# Equal sliding on both faces in planetary double-side polishing

## Question

Gallium arsenide wafers of diameter 100 mm are polished between two coaxial plates. Toothed carriers hold the wafers and run between a central sun gear and an outer ring gear.

1. Find the orbit and spin speeds of a carrier from the gear speeds.
2. For unequal plate speeds, find the condition under which both faces of a wafer slide equally fast at every point. Derive it in two independent ways.
3. State what each derivation assumes.
4. Apply the condition to a machine whose sun gear is fixed.

**Conventions.** All angular velocities are measured in the laboratory frame, counterclockwise positive as seen from above.

| Symbol | Meaning |
|---|---|
| $r_s,\ r_r$ | pitch radii of sun and ring gear, $r_r>r_s$ |
| $\omega_s,\ \omega_r$ | angular velocities of sun and ring gear |
| $r_c=(r_r-r_s)/2$ | pitch radius of the carrier |
| $a=(r_r+r_s)/2$ | distance from machine axis $O$ to carrier centre |
| $\Omega$ | orbit: angular velocity of the carrier centre about $O$ |
| $\omega$ | spin: angular velocity of the carrier body |
| $\omega_1,\ \omega_2$ | angular velocities of upper and lower plate, $\omega_1\neq\omega_2$ |
| $m=(\omega_1+\omega_2)/2$ | signed mean plate speed |

The wafer is fixed in its carrier. "Unequal" refers to the signed values, so plates turning oppositely at the same rate count as unequal.

## Result to be shown

$$\Omega=\frac{r_s\omega_s+r_r\omega_r}{r_r+r_s},\qquad \omega=\frac{r_r\omega_r-r_s\omega_s}{r_r-r_s}$$

Both faces slide equally fast at every point of the wafer if and only if

$$\Omega=\omega=m,\qquad\text{equivalently}\qquad \omega_s=\omega_r=m .$$

The carrier then does not turn relative to its line of centres, and each wafer point keeps its distance from the machine axis.

## Derivation A: velocity components and a polynomial

**Carrier velocity.** Put the origin at the carrier centre, with $x$ pointing radially outward from $O$ and $y$ along the counterclockwise orbit. The carrier point $(x,y)$ has the laboratory velocity

$$\mathbf v=(-\omega y,\ \Omega a+\omega x).$$

**Gears.** Rolling without slip equates velocities at the two pitch points, $x=-r_c$ at the sun and $x=+r_c$ at the ring:

$$\Omega a-\omega r_c=r_s\omega_s,\qquad \Omega a+\omega r_c=r_r\omega_r .$$

Adding gives $2a\Omega=r_s\omega_s+r_r\omega_r$. Subtracting gives $2r_c\omega=r_r\omega_r-r_s\omega_s$. With $2a=r_r+r_s$ and $2r_c=r_r-r_s$ these are the stated formulas.

**Sliding speeds.** Plate $i$ moves at the same point with velocity $\omega_i(-y,\ a+x)$. The wafer slides over it with

$$\mathbf u_i=\big(-(\omega-\omega_i)y,\ (\Omega-\omega_i)a+(\omega-\omega_i)x\big).$$

Squaring and subtracting,

$$u_1^2-u_2^2=-2(\omega_1-\omega_2)\,G(x,y),$$

$$G=(\Omega-m)a^2+(\Omega+\omega-2m)\,a x+(\omega-m)(x^2+y^2).$$

**Equality at every point.** Since $\omega_1\neq\omega_2$, equal speeds require $G=0$ throughout the wafer. Its derivatives vanish there too, and

$$\frac{\partial^2G}{\partial y^2}=2(\omega-m)=0\quad\Rightarrow\quad\omega=m .$$

What remains is $G=(\Omega-m)\,a\,(a+x)$. The factor $a+x$ is not zero throughout any region with area, so $\Omega=m$. Conversely, $\Omega=\omega=m$ makes $G$ vanish identically.

**Gear speeds.** Inserting $\Omega=\omega=m$ into the two rolling equations gives $r_s\omega_s=(a-r_c)m=r_sm$ and $r_r\omega_r=(a+r_c)m=r_rm$. Hence $\omega_s=\omega_r=m$. Conversely, these gear speeds give $\Omega=\omega=m$ in the gear formulas.

## Derivation B: rotating frames and the instantaneous centre

**Gears.** Observe the gears from a frame that turns with the orbit at $\Omega$. All gear centres are at rest there. The external mesh at the sun reverses the sense of rotation, and the internal mesh at the ring preserves it:

$$r_s(\omega_s-\Omega)=-r_c(\omega-\Omega),\qquad r_r(\omega_r-\Omega)=r_c(\omega-\Omega).$$

The sum is $r_s\omega_s+r_r\omega_r=(r_s+r_r)\Omega$, which gives the orbit. The second equation minus the first is

$$r_r\omega_r-r_s\omega_s-(r_r-r_s)\Omega=2r_c(\omega-\Omega)=(r_r-r_s)(\omega-\Omega),$$

which gives the spin.

**Mean-speed frame.** Now use a frame turning about $O$ at $m$. The change of frame subtracts the same velocity from wafer and plate at their common point, so sliding velocities are unchanged. In this frame the plates turn at $+\delta$ and $-\delta$, with $\delta=(\omega_1-\omega_2)/2\neq0$.

Let $P$ be a wafer point at distance $r$ from $O$, let $\mathbf q$ be its velocity in this frame, and let $\mathbf t$ be the tangential unit vector. The sliding velocities are

$$\mathbf u_1=\mathbf q-\delta r\,\mathbf t,\qquad \mathbf u_2=\mathbf q+\delta r\,\mathbf t .$$

These are the diagonals of the parallelogram with sides $\mathbf q$ and $\delta r\,\mathbf t$. They are equally long exactly when $\mathbf q\cdot\mathbf t=0$. Each wafer point must therefore be at rest or move radially.

**Which rigid motions are radial?** At any instant a rigid body moving in a plane is at rest, translates, or rotates about an instantaneous centre $C$.

- *Translation.* The velocity has one direction, which is radial only on one line through $O$.
- *Rotation about $C=O$.* The velocity is tangential and nonzero at every point other than $O$.
- *Rotation about $C\neq O$.* The velocity of $P$ is perpendicular to $CP$. If it is also along $OP$, then $CP\perp OP$, and by Thales' theorem $P$ lies on the circle with diameter $OC$. The points $O$ and $C$ themselves belong to this circle.

A line, a point or a circle has no area and cannot cover the wafer. The wafer must be at rest in the mean-speed frame. The carrier is part of the same rigid body, so its angular velocity and the velocity of its centre vanish there as well: $\omega=m$ and $\Omega=m$. Its pitch points also rest in this frame, and rolling without slip brings both gears to rest in it: $\omega_s=\omega_r=m$.

Conversely, gears turning at $m$ give $\Omega=\omega=m$ by the gear formulas. Then $\mathbf q=0$ at each wafer point, and both sliding speeds equal $|\delta|r$.

## Loss of radial averaging

Let a wafer point lie at distance $\rho$ from the carrier centre, and let $\theta$ be its angle from the outward line of centres. Its distance $r$ from $O$ obeys

$$r^2=a^2+\rho^2+2a\rho\cos\theta,\qquad \frac{d\theta}{dt}=\omega-\Omega=\frac{2r_sr_r(\omega_r-\omega_s)}{r_r^2-r_s^2}.$$

A turning carrier sweeps $r$ between $|a-\rho|$ and $a+\rho$. In the locked state $\theta$ is constant, so $r$ is constant, and the sliding speed $|\delta|r$ keeps its variation across the wafer.

## What each route assumes

**Both routes** assume rigid bodies in planar motion, coaxial plates and gears, pitch circles that roll without slip, and a wafer that does not turn in its carrier. No property of gallium arsenide enters the condition.

**Derivation A** assumes that the speeds are equal throughout a region with area at one instant. This permits differentiation of $G$. It needs no theorem about rigid motion beyond the velocity formula.

**Derivation B** assumes the same equality at one instant. It replaces the polynomial by the classification of planar rigid motions and Thales' theorem, and it uses the invariance of sliding velocity under a change of rotating frame.

The loss of radial averaging further assumes that the locked speeds are maintained in time.

## Application: fixed sun gear

With $\omega_s=0$ the condition $\omega_s=\omega_r=m$ becomes

$$\omega_r=0,\qquad \omega_1=-\omega_2 .$$

The carrier stands still between plates that turn oppositely at the same rate. If $m\neq0$, no ring speed gives equal sliding at every point.

**Model machine.** The assumed pitch radii are $r_s=$ 150 mm and $r_r=$ 450 mm, so $a=$ 300 mm. The wafer centre lies at an assumed distance $b=$ 80 mm from the carrier centre.

**Case 1: ring turning.** Given are $\omega_1=$ 3 rad/s, $\omega_2=$ −2 rad/s and $\omega_r=$ 0.6 rad/s. Then $m=$ 0.500 rad/s, $\Omega=$ 0.450 rad/s and $\omega=$ 0.900 rad/s. The formula for $\mathbf u_i$ gives these speeds at the wafer centre:

| Position of wafer centre | Upper face (m/s) | Lower face (m/s) |
|---|---|---|
| outermost, $x=b$, $y=0$ | 0.933 | 0.967 |
| innermost, $x=-b$, $y=0$ | 0.597 | 0.503 |

The instantaneous centre in the mean-speed frame follows from $(\Omega-m)a+(\omega-m)x=0$. Its distance from $O$ is

$$OC=a+x=\frac{a(\omega-\Omega)}{\omega-m},$$

here 337.5 mm. At each instant the speeds agree on the circle with diameter $OC$ and nowhere else.

Averaging $G$ over a full turn of $\theta$ removes the term in $x$. The mean-square speeds of the two faces therefore agree where

$$(\Omega-m)a^2+(\omega-m)\rho^2=0,\qquad \rho=a\sqrt{\frac{m-\Omega}{\omega-m}} .$$

This is the single carrier radius $\rho=$ 106 mm, which lies within the range of carrier radii covered by the wafer. The root-mean-square speed of either face there is 0.797 m/s.

The root-mean-square sliding speed of each face, taken over a full turn of $\theta$, is plotted against the carrier radius $\rho$ across the range covered by the wafer, for the model machine with $\omega_1=$ 3 rad/s, $\omega_2=$ −2 rad/s and $\omega_r=$ 0.6 rad/s. The upper face slides faster inside the marked radius and the lower face outside it, so the averages agree only where the curves cross.

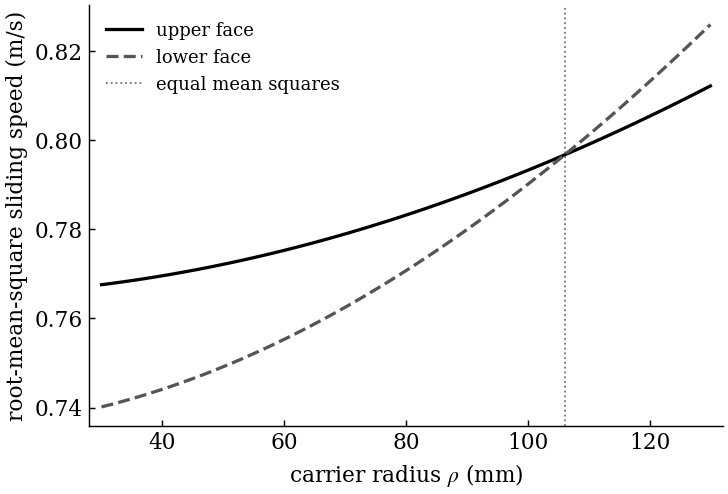

**Case 2: locked carrier.** Keep the difference $\omega_1-\omega_2$, but set $\omega_1=-\omega_2=$ 2.50 rad/s and $\omega_r=0$. Let the wafer stand with its centre outermost, at $r=a+b$. Both faces then slide at 0.825 m/s at the inner edge and at 1.075 m/s at the outer edge.

Assume Preston's law, with removal rate proportional to pressure times sliding speed, and take the coefficient and pressure as uniform, constant and the same on both faces. The removal is then proportional to $r$. If the two faces together lose $h=$ 20 µm at the wafer centre, an initially uniform wafer of diameter $D$ ends thinner at its outer edge than at its inner edge by

$$\Delta=\frac{hD}{a+b},$$

which is 5.26 µm. In this model, equal sliding on the two faces leaves a wedge across the wafer.